We followed a point ion along a straight path parallel to $x$ and evaluated analytically the solid harmonic $R_{20}=(2z^2-x^2-y^2)/4$ at its position $\mathbf a+\mathbf b$. Here $\mathbf a$ is a fixed intermediate point and $\mathbf b$ runs from it to the ion. The direct value (Fig. 1, black) peaks where the ion passes closest to the $z$ axis through the origin. The unweighted translation sum built from harmonics $T_{lm}$, which lack the factor $(-1)^m$ at negative $m$, peaks on the opposite side of $b_x=0$ (red).

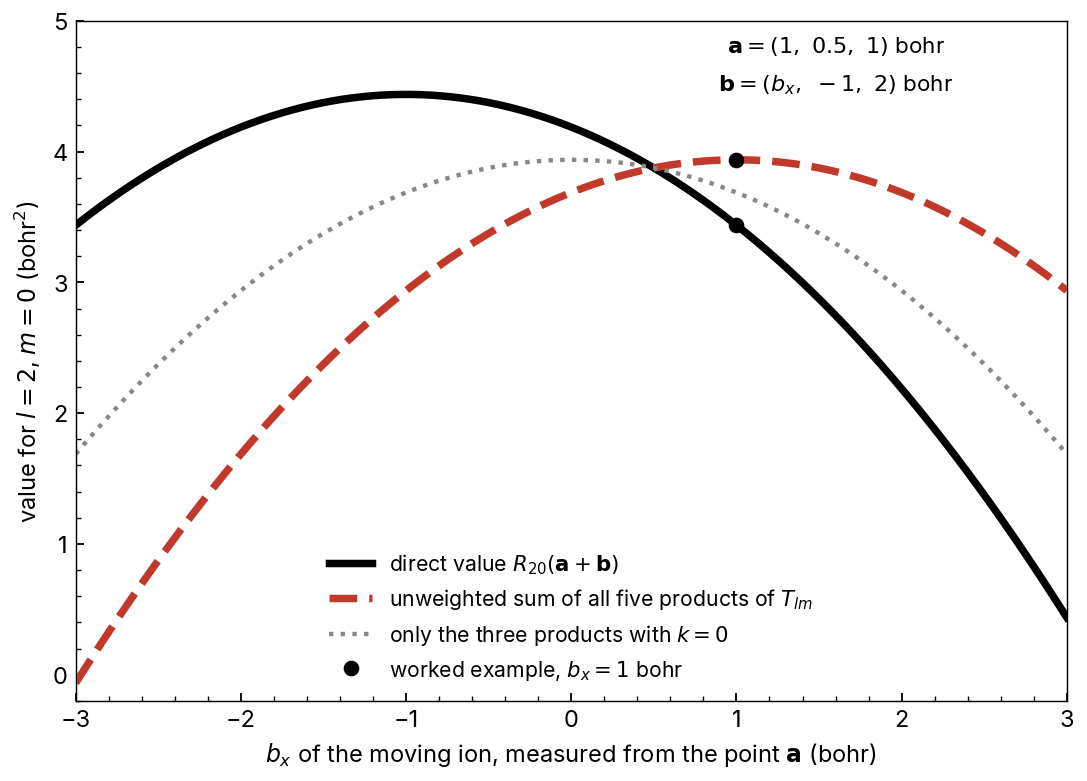

**Figure 1.** Quadrupolar harmonic ($l=2$, $m=0$) along the path of the ion. Black: direct value. Red dashed: sum of all five products $T_{jk}(\mathbf a)\,T_{2-j,-k}(\mathbf b)$, with $T_{lm}=R_{lm}$ for $m\ge0$ and $T_{lm}=R_{l|m|}^{*}$ for $m<0$; $R_{lm}=r^lP_l^m(\cos\theta)\,e^{im\phi}/(l+m)!$ includes the Condon–Shortley phase. Grey dotted: the three products with $k=0$. Dots: $b_x=1$ bohr.

The displaced maximum identifies the error. The $k=\pm1$ products should contribute $-\tfrac12(a_xb_x+a_yb_y)$, but the $T_{lm}$ reverse this sign. The red curve is therefore an exact $R_{20}$ for an ion at the wrong place, $(b_x-a_x,\,b_y-a_y,\,b_z+a_z)$, as if $\mathbf a$ had been turned by 180° about $z$. The peak heights confirm this: at its maximum the true ion is 0.5 bohr from the axis and the spurious one 1.5 bohr, so the peaks should differ by $(1.5^2-0.5^2)/4=0.5$ bohr$^2$, as drawn.

As the ion advances, red minus black rises linearly, from about $-3.5$ bohr$^2$ at the left edge to $+2.5$ bohr$^2$ at the right. It vanishes where all three curves meet. There the $xy$ projections of $\mathbf a$ and $\mathbf b$ are perpendicular, and a numerical test of this component at that single position would pass the faulty convention.